\section*{Bound on soft-error bias from beam-spectrum mismatch}

\paragraph{Premises.}
A memory has $M$ identical bits. A neutron of energy $E$ upsets a bit with cross section $\sigma(E)\ge 0$. Upsets are independent single-neutron events, and every bit sees the unattenuated flux. The function $\sigma$ is the same in the test beam and in the field (the environment of use): supply voltage, temperature, stored pattern and directions of incidence are taken equal in both.

The differential fluxes $\phi_b(E)$ of the beam and $\phi_f(E)$ of the field (neutrons per area, time and energy) are constant in time and vanish above an energy $E_m$. They and $\sigma$ are bounded and piecewise continuous. Integrals without limits run over $0<E<E_m$, and $\int\sigma\phi_f\,dE>0$.

\paragraph{Normalization.}
The reference flux is the flux above a reference energy $E_r$. It is taken positive for beam and field:
\begin{equation}
\Phi_j=\int_{E_r}^{E_m}\phi_j\,dE \quad (j=b,f),\qquad b=\frac{\phi_b}{\Phi_b},\qquad f=\frac{\phi_f}{\Phi_f}.
\end{equation}
The tail integrals of the normalized spectra are
\begin{equation}
I_b(E)=\int_E^{E_m}b\,dE',\qquad I_f(E)=\int_E^{E_m}f\,dE',
\end{equation}
so that $I_b(E_r)=I_f(E_r)=1$.

\subsection*{Problem 1. The estimator and its bias}
A beam run of duration $t$ gives $N$ upsets. The field rate per bit is estimated by scaling with the reference fluxes:
\begin{equation}\label{eq:est}
\hat R=\frac{N}{Mt}\,\frac{\Phi_f}{\Phi_b}.
\end{equation}
Find the bias $B$, defined as the ratio of the expected estimate $\langle\hat R\rangle$ to the true rate $R$.

\paragraph{Solution.}
Neutrons in $dE$ upset one bit at the rate $\sigma\phi_j\,dE$. Hence
\begin{equation}
\langle N\rangle=Mt\,\Phi_b\int\sigma b\,dE,\qquad R=\Phi_f\int\sigma f\,dE .
\end{equation}
Insert $\langle N\rangle$ in \eqref{eq:est} and divide by $R$:
\begin{equation}\label{eq:B}
B=\frac{\langle\hat R\rangle}{R}=\frac{\int\sigma b\,dE}{\int\sigma f\,dE}.
\end{equation}
The bit count, the duration, both reference fluxes and the scale of $\sigma$ cancel. Independent upsets make $N$ a Poisson variable with relative standard deviation $\langle N\rangle^{-1/2}$. A longer run therefore reduces the scatter of $\hat R$ and leaves $B$ unchanged.

\subsection*{Problem 2. The bound}
Let $S$ be the set of energies below $E_m$ where $\sigma>0$. Suppose $f>0$ on $S$, and let the spectral ratio $r=b/f$ be bounded there. Write $r_-$ and $r_+$ for its infimum and supremum on $S$ (minimum and maximum when attained).

(a) Bound $B$. (b) For an interval $S$ on which $r$ is continuous, show that no narrower bound covers all cross sections that vanish outside $S$.

\paragraph{Solution.}
(a) Define the distribution of field upsets over energy:
\begin{equation}
w(E)=\frac{\sigma f}{\int\sigma f\,dE'},\qquad w\ge0,\qquad \int_S w\,dE=1 .
\end{equation}
On $S$, $\sigma b=\sigma f r$; outside $S$, $\sigma b=0$. So \eqref{eq:B} is a weighted mean of $r$:
\begin{equation}\label{eq:mean}
B=\int_S w\,r\,dE .
\end{equation}
The differences $B-r_-=\int_S w\,(r-r_-)\,dE$ and $r_+-B=\int_S w\,(r_+-r)\,dE$ have nonnegative integrands. Therefore
\begin{equation}\label{eq:bound}
\boxed{\;r_-\le\frac{\int\sigma b\,dE}{\int\sigma f\,dE}\le r_+\;}
\end{equation}
If $|r-1|\le\epsilon$ on $S$, then $|B-1|\le\epsilon$. For $r_->0$, the true rate obeys
\begin{equation}\label{eq:rate}
\frac{\langle\hat R\rangle}{r_+}\le R\le\frac{\langle\hat R\rangle}{r_-}.
\end{equation}

(b) Take $\sigma$ constant on a window $[E_0,E_0+\Delta]$ inside $S$ and zero elsewhere. By \eqref{eq:mean} and continuity, $B\to r(E_0)$ as $\Delta\to0$. A suitable $E_0$ brings this limit arbitrarily close to either end of \eqref{eq:bound}.

\subsection*{Problem 3. The reference energy}
(a) Show that $r_-\le1\le r_+$ if $S$ contains the reference range $E_r<E<E_m$. (b) Find how $B$ and its bounds change when $E_r$ is replaced by $\tilde E_r$, with both tail integrals positive there.

\paragraph{Solution.}
(a) On the reference range $f$ has unit integral, and $\int_{E_r}^{E_m}f\,r\,dE=I_b(E_r)=1$. Thus $1$ is a weighted mean of $r$ over a part of $S$ and lies between $r_-$ and $r_+$.

(b) Define the tail ratio
\begin{equation}
G(E)=\frac{I_b(E)}{I_f(E)},\qquad G(E_r)=1 .
\end{equation}
The renormalized spectra are $b/I_b(\tilde E_r)$ and $f/I_f(\tilde E_r)$. Hence
\begin{equation}\label{eq:ref}
\tilde B=\frac{B}{G(\tilde E_r)},\qquad \tilde r_\pm=\frac{r_\pm}{G(\tilde E_r)} .
\end{equation}
Both ends of the interval scale by one factor. For $r_->0$, the quotient $r_+/r_-$ is independent of the reference energy.

\subsection*{Problem 4. Nondecreasing cross sections}
Let $\sigma$ vanish up to a threshold $E_{\mathrm{th}}$ and be positive above it. Let it also be continuous, piecewise smooth and nondecreasing. Tighten \eqref{eq:bound}, and find the slope of $G$.

\paragraph{Solution.}
Use $b=-dI_b/dE$ and integrate by parts. The boundary terms vanish because $\sigma(E_{\mathrm{th}})=0$ and $I_b(E_m)=0$. With $\sigma'=d\sigma/dE$,
\begin{equation}
\int\sigma b\,dE=\int_{E_{\mathrm{th}}}^{E_m}\sigma' I_b\,dE ,
\end{equation}
and likewise for $f$. Since $I_b=I_fG$,
\begin{equation}
B=\frac{\int_{E_{\mathrm{th}}}^{E_m}\sigma' I_f\,G\,dE}{\int_{E_{\mathrm{th}}}^{E_m}\sigma' I_f\,dE}.
\end{equation}
The weight $\sigma' I_f$ is nonnegative, so $B$ lies between the infimum $G_-$ and the supremum $G_+$ of $G$ on $E_{\mathrm{th}}<E<E_m$. Each $G(E)$ is itself the $f$-weighted mean of $r$ above $E$. The intervals are therefore nested:
\begin{equation}\label{eq:nest}
r_-\le G_-\le B\le G_+\le r_+ .
\end{equation}
Where $b$ and $f$ are continuous, the quotient rule gives
\begin{equation}\label{eq:slope}
\frac{dG}{dE}=\frac{f I_b-b I_f}{I_f^2}=\frac{f}{I_f}\,(G-r).
\end{equation}

\subsection*{Problem 5. A beam that ends early}
The beam vanishes above $E_c$, with $E_r<E_c<E_m$, while $\sigma f>0$ on intervals on both sides of $E_c$. Then $r_-=0$, and the lower bound in \eqref{eq:bound} reduces to $B\ge0$. Refine it.

\paragraph{Solution.}
Let $p=\int_{E_c}^{E_m}w\,dE$ be the share of field upsets caused above $E_c$. That range contributes nothing to \eqref{eq:mean}, and the remaining weight is $1-p$. With $r_\pm^c$ the supremum and infimum of $r$ on the part of $S$ below $E_c$,
\begin{equation}\label{eq:cut}
(1-p)\,r_-^c\le B\le(1-p)\,r_+^c .
\end{equation}
If the beam is proportional to the field below $E_c$, normalization fixes $r=1/[1-I_f(E_c)]$ there, and
\begin{equation}
B=\frac{1-p}{1-I_f(E_c)} .
\end{equation}
Such a beam is unbiased when the missing range holds equal shares of the field rate and of the field reference flux.

\subsection*{Problem 6. A model tungsten spallation beam}
Take $E_{\mathrm{th}}=1$~MeV, $E_r=10$~MeV and $S=(E_{\mathrm{th}},E_m)$. On $S$, represent the beam from a tungsten spallation target and the field by the assumed forms
\begin{equation}
\phi_j\propto\frac{1+a_j u(E)}{E},\qquad u(E)=\Big(\frac ET\Big)^2e^{-E/T}.
\end{equation}
The term $1/E$ models cascade neutrons, and the term proportional to $Ee^{-E/T}$ models evaporation neutrons. The assumed parameters are $T=2$~MeV, $E_m=1000$~MeV, $a_b=10$ and $a_f=2$. All results below belong to this model.

Find (a) the normalized spectra, (b) $r_\pm$ and (c) $G_\pm$.

\paragraph{Solution.}
(a) Put $Q(x)=(1+x)e^{-x}$, so that $dQ/dx=-xe^{-x}$. Then
\begin{equation}
Z_j(E)=\int_E^{E_m}\frac{1+a_ju}{E'}\,dE'=\ln\frac{E_m}{E}+a_j\Big[Q\Big(\frac ET\Big)-Q\Big(\frac{E_m}{T}\Big)\Big].
\end{equation}
The normalized spectra are
\begin{equation}
b=\frac{1+a_bu}{E\,Z_b(E_r)},\qquad f=\frac{1+a_fu}{E\,Z_f(E_r)},
\end{equation}
with $Z_b(E_r)=5.01$ and $Z_f(E_r)=4.69$. Write $K=Z_f(E_r)/Z_b(E_r)=0.935$.

(b) The spectral ratio increases with $u$, because $a_b>a_f$:
\begin{equation}
r=K\,\frac{1+a_bu}{1+a_fu},\qquad \frac{dr}{du}=\frac{K(a_b-a_f)}{(1+a_fu)^2}>0 .
\end{equation}
From $du/dE=u\,(2/E-1/T)$, $u$ rises to $4e^{-2}$ at $E=2T=4.0$~MeV and falls beyond. The peak lies inside $S$. The infimum lies at an end of $S$, and $u(E_m)<u(E_{\mathrm{th}})$ selects the upper end:
\begin{equation}\label{eq:rnum}
r_+=K\,\frac{1+4a_be^{-2}}{1+4a_fe^{-2}}=2.88,\qquad r_-=r(E_m)=0.935.
\end{equation}
These values enclose $1$, as Problem 3 requires.

(c) Here $G(E)=K\,Z_b(E)/Z_f(E)$. Above $2T$, $r$ decreases, so it exceeds its mean $G$ over higher energies. Below $2T$, \eqref{eq:slope} gives
\begin{equation}
\frac{d(r-G)}{dE}=\frac{dr}{dE}+\frac{f}{I_f}\,(r-G),\qquad \frac{dr}{dE}>0 .
\end{equation}
At threshold $r=1.81$ exceeds $G=1.72$, so $r-G$ starts positive and stays positive up to $2T$. Thus $r>G$ throughout $S$, and $G$ decreases by \eqref{eq:slope}. As $E\to E_m$, l'H\^opital's rule gives $G\to r(E_m)$. Hence
\begin{equation}\label{eq:Gnum}
G_+=G(E_{\mathrm{th}})=1.72,\qquad G_-=r_-=0.935.
\end{equation}

\subsection*{Problem 7. A model SRAM cross section}
A static random-access memory (SRAM) has, above threshold, the assumed cross section
\begin{equation}\label{eq:sigma}
\sigma=\sigma_\infty\,s(E),\qquad s(E)=1-e^{-(E-E_{\mathrm{th}})/W},
\end{equation}
with constant $\sigma_\infty$ and an assumed width $W=10$~MeV. Use the spectra of Problem 6.

(a) Compute $B$. (b) Lower the reference energy to $E_{\mathrm{th}}$. (c) Return to the original $E_r$ and cut the beam off at an assumed $E_c=500$~MeV.

\paragraph{Solution.}
(a) Put $1/\Theta=1/T+1/W$ and $\mathrm{E}_1(z)=\int_z^\infty e^{-v}\,dv/v$. Integration from threshold to an energy $X$ gives
\begin{equation}
J_1(X)=\int_{E_{\mathrm{th}}}^{X}\frac{s}{E}\,dE=\ln\frac{X}{E_{\mathrm{th}}}-e^{E_{\mathrm{th}}/W}\Big[\mathrm{E}_1\Big(\frac{E_{\mathrm{th}}}{W}\Big)-\mathrm{E}_1\Big(\frac XW\Big)\Big],
\end{equation}
\begin{equation}
\begin{aligned}
J_2(X)=\int_{E_{\mathrm{th}}}^{X}\frac{s\,u}{E}\,dE={}&Q\Big(\frac{E_{\mathrm{th}}}{T}\Big)-Q\Big(\frac XT\Big)\\
&-\frac{\Theta^2}{T^2}\,e^{E_{\mathrm{th}}/W}\Big[Q\Big(\frac{E_{\mathrm{th}}}{\Theta}\Big)-Q\Big(\frac X\Theta\Big)\Big].
\end{aligned}
\end{equation}
Write $D_j(X)=J_1(X)+a_jJ_2(X)$. With $J_1(E_m)=4.89$ and $J_2(E_m)=0.236$, \eqref{eq:B} becomes
\begin{equation}\label{eq:Bnum}
B=K\,\frac{D_b(E_m)}{D_f(E_m)}=1.26.
\end{equation}
This lies inside both intervals of \eqref{eq:nest}. Neutrons between $E_{\mathrm{th}}$ and $E_r$ are absent from the reference flux, yet cause the share $D_j(E_r)/D_j(E_m)$ of the upsets: $36.1\,\%$ in the beam and $17.7\,\%$ in the field.

The spectral ratio $r$ peaks at $r_+=2.88$ at $E=4.0$ MeV, whereas the tail ratio $G$ falls steadily from $G_+=1.72$ at threshold, and both level off at $r_-=0.935$. The curves belong to the model spectra with $T=2$ MeV, $a_b=10$, $a_f=2$, $E_r=10$ MeV and $E_m=1000$ MeV. The range of $r$ bounds the bias for any cross section with this threshold and the narrower range of $G$ bounds it for a nondecreasing one; the horizontal line, $B=1.26$ for the model SRAM, lies within both.

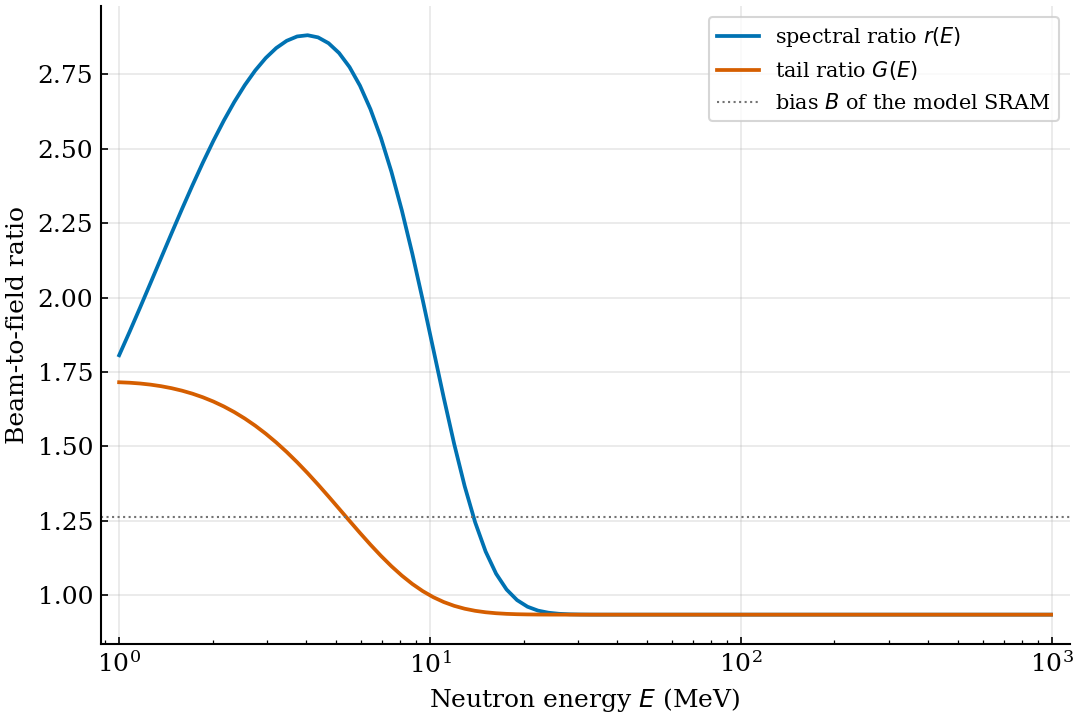

(b) By \eqref{eq:ref}, divide the bias and its bounds by $G(E_{\mathrm{th}})$:
\begin{equation}
\tilde B=0.737,\qquad \tilde r_-=0.545,\qquad \tilde r_+=1.68.
\end{equation}
The overestimate has become an underestimate, while $r_+/r_-=3.08$ is unchanged. The upper bound $G_+$ becomes $1$. With these spectra and this reference energy, no cross section of the class in Problem 4 gives an overestimate.

(c) The cut removes the share $I_b(E_c)=Z_b(E_c)/Z_b(E_r)=0.138$ of the beam reference flux. Renormalization divides $r$ below $E_c$ by $1-I_b(E_c)$. The peak at $2T$ survives, and $u(E_c)<u(E_{\mathrm{th}})$ puts the infimum at $E_c$. So $r_-^c=1.09$ and $r_+^c=3.34$. The unsampled share of field upsets is
\begin{equation}
p=1-\frac{D_f(E_c)}{D_f(E_m)}=0.129.
\end{equation}
By \eqref{eq:cut}, the bias $B_c$ of the cut beam lies between $0.945$ and $2.91$. Direct evaluation gives
\begin{equation}
B_c=\frac{K}{1-I_b(E_c)}\,\frac{D_b(E_c)}{D_f(E_m)}=1.33.
\end{equation}
The cut raises the bias, because it removes a larger share of the beam reference flux than of the beam upsets.

\subsection*{Problem 8. Field rate of an SRAM with a 1 MeV threshold}
An SRAM with $\sigma>0$ above $E_{\mathrm{th}}=1$~MeV is exposed to the uncut model tungsten spallation beam for $t=3600$~s. The beam flux above $10$~MeV is $\Phi_b=1.0 \times 10^{6}\ \mathrm{cm^{-2}\,s^{-1}}$, and the run gives $N=500$ upsets. The field has the model spectrum and an assumed reference flux $\Phi_f=0.0040\ \mathrm{cm^{-2}\,s^{-1}}$.

Take $N$ for $\langle N\rangle$ and bound the true rate $MR$ of the whole memory. Use the unit FIT, one upset per $10^9$ hours.

\paragraph{Solution.}
Equation \eqref{eq:est} gives
\begin{equation}
M\hat R=\frac{N\Phi_f}{t\,\Phi_b}=2000\ \mathrm{FIT}.
\end{equation}
The true rate is $MR=M\hat R/B$. Equations \eqref{eq:rnum}, \eqref{eq:Gnum} and \eqref{eq:Bnum} supply $B$ at three levels of knowledge about $\sigma$:

\begin{center}
\begin{tabular}{lcc}
\hline
Known about $\sigma$ & $B$ & $MR$ (FIT)\\
\hline
threshold & $0.935$ to $2.88$ & $694$ to $2140$\\
threshold, nondecreasing & $0.935$ to $1.72$ & $1170$ to $2140$\\
shape \eqref{eq:sigma} & $1.26$ & $1580$\\
\hline
\end{tabular}
\end{center}

Counting adds a relative standard deviation $N^{-1/2}=4.5\,\%$ to each rate. For the shape \eqref{eq:sigma}, the excess $B-1=26\,\%$ is more than five times as large.

For any cross section that vanishes below $1$~MeV, the expected estimate from this model beam lies between $0.935$ and $2.88$ times the true rate. With $N$ taken for $\langle N\rangle$, \eqref{eq:rate} gives
\begin{equation}
694\ \mathrm{FIT}\le MR\le 2140\ \mathrm{FIT}.
\end{equation}